# Two readings to locate the heat

A 100 ns laser pulse warms a silicon-like solid. Is the heat released right at the surface, or over an absorption depth of 1 µm? The curves model both cases with one-dimensional heat flow, constant material properties and no melting. The pulse energies are chosen so that both surfaces reach the same peak.

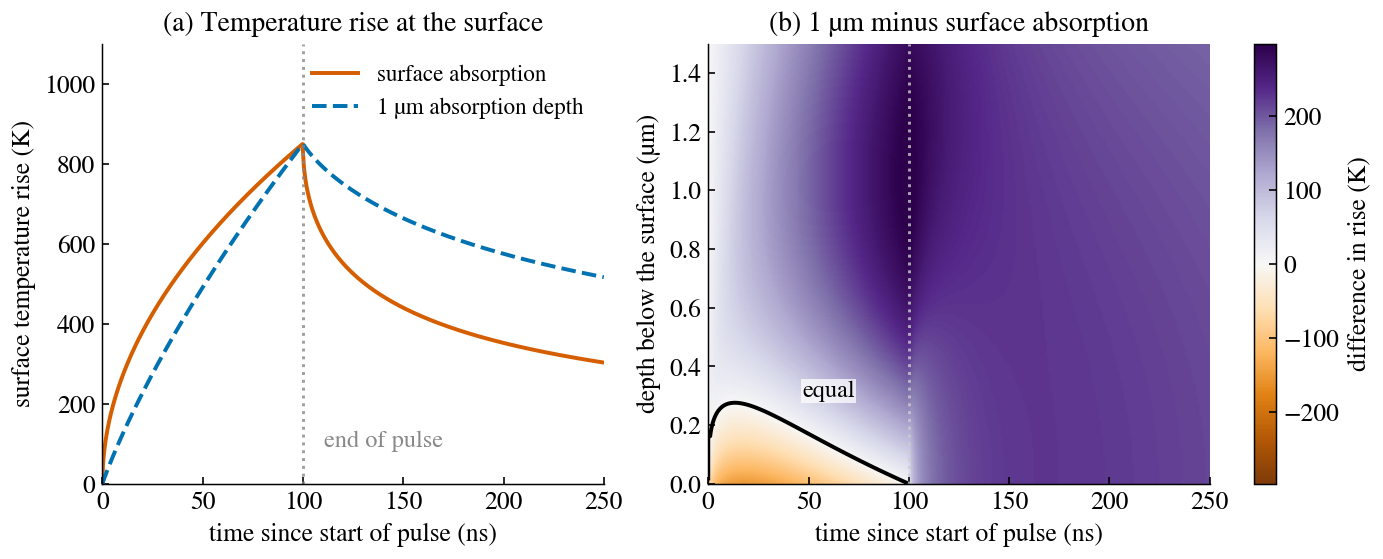

## Exercise

Your detector gives a signal proportional to the surface temperature rise, but the constant of proportionality is unknown. Each reading may also be off by up to 10% either way, independently.

You take one reading at 50 ns and may take one more, at 125, 150 or 200 ns.

1. Which second time guarantees a decision merely from which reading is larger?
2. Use panel (b) to explain why the test works.

## Solution

**1.** Panel (a) gives these approximate rises in K:

| Time | Surface absorption | 1 µm depth |
|---|---:|---:|
| 50 ns | 600 | 490 |
| 125 ns | 525 | 730 |
| 150 ns | 440 | 665 |
| 200 ns | 350 | 575 |

Without errors, surface absorption always makes the second reading smaller, and the 1 µm depth makes it larger. Now take the worst errors, in units where the detector constant is 1:

- **125 ns, surface absorption:** $1.1\times525\approx578$ exceeds $0.9\times600=540$. The order can flip.
- **200 ns, 1 µm depth:** $0.9\times575\approx518$ falls below $1.1\times490=539$. The order can flip.
- **150 ns:** $1.1\times440=484<540$ for surface absorption, and $0.9\times665\approx599>539$ for the 1 µm depth. Both orders survive.

Choose **150 ns**. A smaller second reading means surface absorption; a larger one means the 1 µm depth.

**2.** Follow the bottom edge of panel (b): its colour changes from orange to purple at the end of the pulse. Then look up the dotted line to the darkest purple. There, the deeply heated solid holds extra heat below the surface, so its surface cools more slowly.

In real silicon, electron–hole pairs can also carry energy inward before releasing it as heat. A larger second reading would therefore point to deep heating, but not prove that the light itself went deep.